\section*{Model and conventions}

I treat a silicon racetrack whose bus coupler is a balanced Mach--Zehnder interferometer. Two lossless equal-split couplers enclose two arms with phases $+\phi/2$ and $-\phi/2$. With the bus as first component and the ring as second, the coupler matrix is
\begin{equation}
\frac{1}{2}\begin{pmatrix}1&i\\ i&1\end{pmatrix}
\begin{pmatrix}e^{i\phi/2}&0\\0&e^{-i\phi/2}\end{pmatrix}
\begin{pmatrix}1&i\\ i&1\end{pmatrix}
= i\begin{pmatrix}S&C\\ C&-S\end{pmatrix},
\label{eq:mz}
\end{equation}
with $S=\sin(\phi/2)$ and $C=\cos(\phi/2)$. I bias the coupler near $\phi=\pi$ from below, so $S>0$ and $C$ is small and positive. The phases of the matrix elements do not depend on $\phi$ there, so the push-pull drive changes the coupling without shifting the resonance.

The laser sits on resonance with a constant real input amplitude $u$, and $u^2$ is the input power. I absorb constant phases into the field definitions. Let $b_n$ be the ring amplitude entering the coupler on pass $n$, $T$ the round-trip time and $r=e^{-\gamma_i T}$ the amplitude factor from intrinsic loss. Then
\begin{equation}
b_{n+1}=r\,(S b_n+C u),\qquad y_n=S u-C b_n ,
\label{eq:pass}
\end{equation}
where $y$ is the output amplitude. I define $a=b\sqrt{T}$, so that $a^2$ is the stored energy, and $\kappa=C/\sqrt{T}$. To leading order in small cross power, small round-trip loss and small phase advance of the modulation per round trip, \eqref{eq:pass} becomes
\begin{equation}
\dot a=-\left(\gamma_i+\frac{\kappa^2}{2}\right)a+\kappa u,
\qquad y=u-\kappa a .
\label{eq:cmt}
\end{equation}
The loaded amplitude decay rate is $\gamma=\gamma_i+\kappa^2/2$. All decay rates here are amplitude rates, so $\gamma=\omega_0/(2Q)$ and the photon lifetime is $1/(2\gamma)$.

I write $\kappa(t)=\kappa_0+\delta\kappa(t)$ and keep first order in $\delta\kappa$. From here on, $\gamma$ without an argument denotes the value at $\kappa_0$. The static fields are
\begin{equation}
a_0=\frac{\kappa_0u}{\gamma},\qquad
y_0=u-\kappa_0a_0=u\,\frac{2\gamma_i-\gamma}{\gamma}.
\label{eq:static}
\end{equation}
The transfer function $H(s)$ is the Laplace transform of $\delta y$ divided by that of $\delta\kappa$, with $\delta a=0$ at the start. A sinusoidal drive at angular frequency $\Omega$ has $s=i\Omega$.

\section*{Wrong attempt: loaded decay rate held fixed}

\textbf{This attempt is wrong, and so is its result.} I take $\gamma$ as a fixed property of the resonator and let the modulation act on the input term and on the output term:
\begin{equation}
\delta\dot a=-\gamma\,\delta a+u\,\delta\kappa
\qquad\text{(wrong)}.
\label{eq:wrongline}
\end{equation}
The output perturbation is $\delta y=-a_0\,\delta\kappa-\kappa_0\,\delta a$, which gives
\begin{equation}
H_{\rm w}(s)=-\frac{\kappa_0u}{\gamma}\,\frac{s+2\gamma}{s+\gamma},
\qquad
\frac{H_{\rm w}(s)}{H_{\rm w}(0)}=\frac{s+2\gamma}{2(s+\gamma)}
\qquad\text{(wrong)}.
\label{eq:wrongH}
\end{equation}
I would conclude that the response falls to a plateau of one half, whatever the ratio of intrinsic loss to coupling.

\section*{The symptom}

I test the static limit in a ring without intrinsic loss. For a constant coupling, \eqref{eq:cmt} gives
\begin{equation}
\frac{y}{u}=\frac{\gamma_i-\kappa^2/2}{\gamma_i+\kappa^2/2}.
\label{eq:dc}
\end{equation}
At $\gamma_i=0$ this is $-1$ for every nonzero $\kappa$. All the input power leaves through the bus, and a small static change of $\kappa$ cannot alter the output.

The wrong result disagrees. With $\gamma_i=0$ and $\gamma=\kappa_0^2/2$ it gives $H_{\rm w}(0)=-4u/\kappa_0$, hence
\begin{equation}
y=-u\left(1+\frac{4\,\delta\kappa}{\kappa_0}\right)
\qquad\text{(wrong)}.
\end{equation}
For $\delta\kappa>0$ the output power exceeds the input power in a steady state with no source in the ring. That contradicts energy conservation.

\section*{The faulty line}

The fault is in \eqref{eq:wrongline}. The coupler that admits light at a rate set by $\kappa$ also lets it escape, and both effects contain the same $C$ in \eqref{eq:pass}. The power balance shows what freezing the decay rate does. Equation \eqref{eq:cmt}, with its instantaneous $\kappa$, satisfies
\begin{equation}
u^2-y^2=\frac{d(a^2)}{dt}+2\gamma_i a^2 .
\label{eq:balance}
\end{equation}
If I keep the damping at $\gamma_i+\kappa_0^2/2$ while $\kappa$ varies elsewhere, I get instead
\begin{equation}
u^2-y^2=\frac{d(a^2)}{dt}+2\gamma_i a^2-(\kappa^2-\kappa_0^2)\,a^2 .
\end{equation}
The last term is a fictitious power source when $\kappa>\kappa_0$ and a fictitious sink when $\kappa<\kappa_0$. It is of first order in $\delta\kappa$, so a small modulation does not remove it from the linear response.

\section*{The mended derivation}

The decay rate varies by $\delta\gamma=\kappa_0\,\delta\kappa$ to first order. I linearise \eqref{eq:cmt} with this term included:
\begin{equation}
\delta\dot a=-\gamma\,\delta a+(u-\kappa_0a_0)\,\delta\kappa
=-\gamma\,\delta a+y_0\,\delta\kappa .
\label{eq:right}
\end{equation}
The static output field $y_0$ therefore drives the perturbation of the ring field. The Laplace transform gives $\delta a=y_0\,\delta\kappa/(s+\gamma)$, and the output relation gives
\begin{equation}
H(s)=-a_0-\frac{\kappa_0y_0}{s+\gamma}
=-\frac{\kappa_0u}{\gamma}\,\frac{s+2\gamma_i}{s+\gamma}.
\label{eq:H}
\end{equation}
For $\gamma_i>0$ I can divide by the static value:
\begin{equation}
\boxed{\frac{H(s)}{H(0)}=\frac{\gamma\,(s+2\gamma_i)}{2\gamma_i\,(s+\gamma)}}
\label{eq:result}
\end{equation}

Its high-frequency limit is $\gamma/(2\gamma_i)$, within the slow-per-round-trip premise of \eqref{eq:cmt}. The ring field follows the drive with the low-pass factor $1/(s+\gamma)$. The term $-a_0\,\delta\kappa$ has no such factor: the coupler releases light already stored in the ring, and this part of the output follows $\delta\kappa$ at once. This is how the modulation passes the photon-lifetime limit.

The magnitude follows from
\begin{equation}
\left|\frac{H(i\Omega)}{H(0)}\right|
=\frac{\gamma}{2\gamma_i}\sqrt{\frac{\Omega^2+4\gamma_i^2}{\Omega^2+\gamma^2}} .
\label{eq:mag}
\end{equation}
The derivative of the fraction under the root with respect to $\Omega^2$ is $(\gamma^2-4\gamma_i^2)/(\Omega^2+\gamma^2)^2$. The response thus rises with frequency for an overcoupled ring, $\gamma>2\gamma_i$, and falls for an undercoupled one. At critical coupling, $\gamma=2\gamma_i$, the static output $y_0$ vanishes, the ring field has no first-order perturbation, and the field response is flat.

For the output power, $\delta(y^2)=2y_0\,\delta y$. Away from critical coupling its normalised linear response is therefore \eqref{eq:result} as well. At critical coupling the linear power response is zero, although the field response is not.

\section*{Two checks on the mended result}

First I switch $\kappa$ suddenly by a small constant $\delta\kappa$. Solving \eqref{eq:cmt} for the step and then expanding in $\delta\kappa$ gives
\begin{equation}
\frac{\delta y(t)}{\delta\kappa}
=-\frac{\kappa_0u}{\gamma}\left[\frac{2\gamma_i}{\gamma}
+\left(1-\frac{2\gamma_i}{\gamma}\right)e^{-\gamma t}\right].
\label{eq:step}
\end{equation}
The immediate jump is the high-frequency limit of $H$, and the final value is $H(0)$. The final value also equals the slope of \eqref{eq:dc} with respect to $\kappa$, multiplied by $u$, and it vanishes at $\gamma_i=0$. The symptom is gone.

Second, I keep the full equation for a periodic coupling $\kappa=\kappa_0(1+\varepsilon\cos\Omega t)$. Its periodic solution is
\begin{equation}
a(t)=u\int_0^\infty\kappa(t-\tau)\,
\exp\left[-\gamma_i\tau-\frac12\int_{t-\tau}^{t}\kappa^2(t')\,dt'\right]d\tau .
\label{eq:integral}
\end{equation}
I evaluate $y$ for $+\varepsilon$ and $-\varepsilon$, take half the difference and divide by $\varepsilon u$. With $\varepsilon=0.001$ and the rates and highest frequency of the next section, \eqref{eq:integral} gives −1.565 at $\Omega t=0$ and 0.1790 at $\Omega t=\pi/2$. Equation \eqref{eq:H} gives −1.565 and 0.1790. Each pair agrees within one part in a thousand.

\section*{Size of the error for the racetrack}

The loaded quality factor is $Q=20000$, and I set the laser wavelength to 1550 nm. For the model I assume an intrinsic quality factor of 100000 and a round-trip time of 1 ps. These give
\begin{equation}
\frac{\gamma}{2\pi}=4.84\ \text{GHz},\qquad
\frac{\gamma_i}{2\pi}=0.967\ \text{GHz},\qquad
\frac{1}{2\gamma}=16.5\ \text{ps}.
\end{equation}
The ring is overcoupled, with $y_0/u=-0.600$. The Mach--Zehnder bias is $\phi=0.858\,\pi$.

The small quantities behind \eqref{eq:cmt} are the cross power $C^2=0.0486$, the round-trip power loss $2\gamma_iT=0.0122$ and, at 25 GHz, the phase advance $\Omega T=0.157$. All three lie below one fifth.

The normalised field responses are:

\begin{center}
\begin{tabular}{cccc}
Frequency (GHz) & Mended & Wrong & Mended/wrong\\
\hline
1 & 1.10 & 0.984 & 1.12\\
5 & 1.93 & 0.783 & 2.46\\
25 & 2.46 & 0.526 & 4.68
\end{tabular}
\end{center}

The mended plateau is 2.50, against one half in the wrong attempt. At 25 GHz the mended field response is 7.83 dB relative to its static value, while the wrong one is −5.57 dB. The slip turns a rise into a fall.

The plot below shows both normalised field responses against modulation frequency, with the loaded quality factor fixed at 20000 and the intrinsic one at 100000. The two curves start together near 1 at low frequency and then separate: the mended response climbs towards its plateau of 2.50, while the wrong one sinks towards one half.

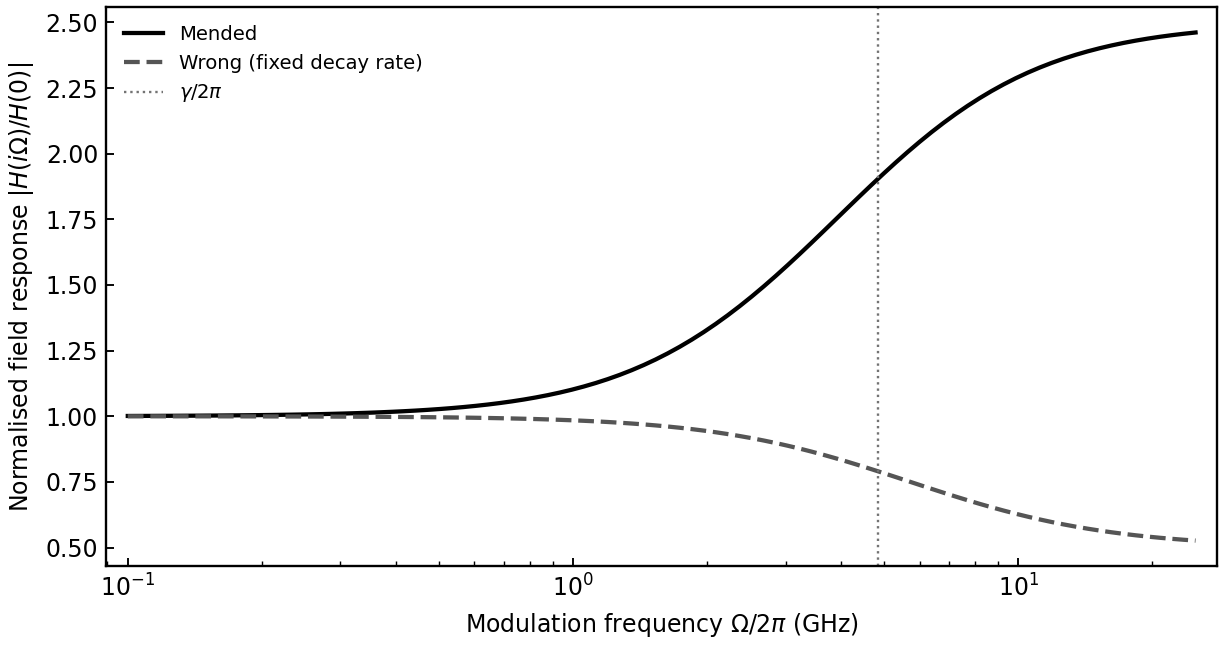

The absolute responses locate the error. Dividing \eqref{eq:wrongH} by \eqref{eq:H} gives
\begin{equation}
\frac{H_{\rm w}(s)}{H(s)}=\frac{s+2\gamma}{s+2\gamma_i}.
\end{equation}
This ratio is $\gamma/\gamma_i=5$ in the static limit and tends to 1 at high frequency. At 25 GHz its magnitude is 1.07.

For a static coupling change of 1 percent, the mended output field changes by −0.640 percent of $u$, and the wrong attempt gives −3.20 percent. The same relative amplitude at high frequency gives −1.60 percent in both descriptions. The frozen decay rate thus inflates the static reference, and normalising to that reference carries the error to the plateau.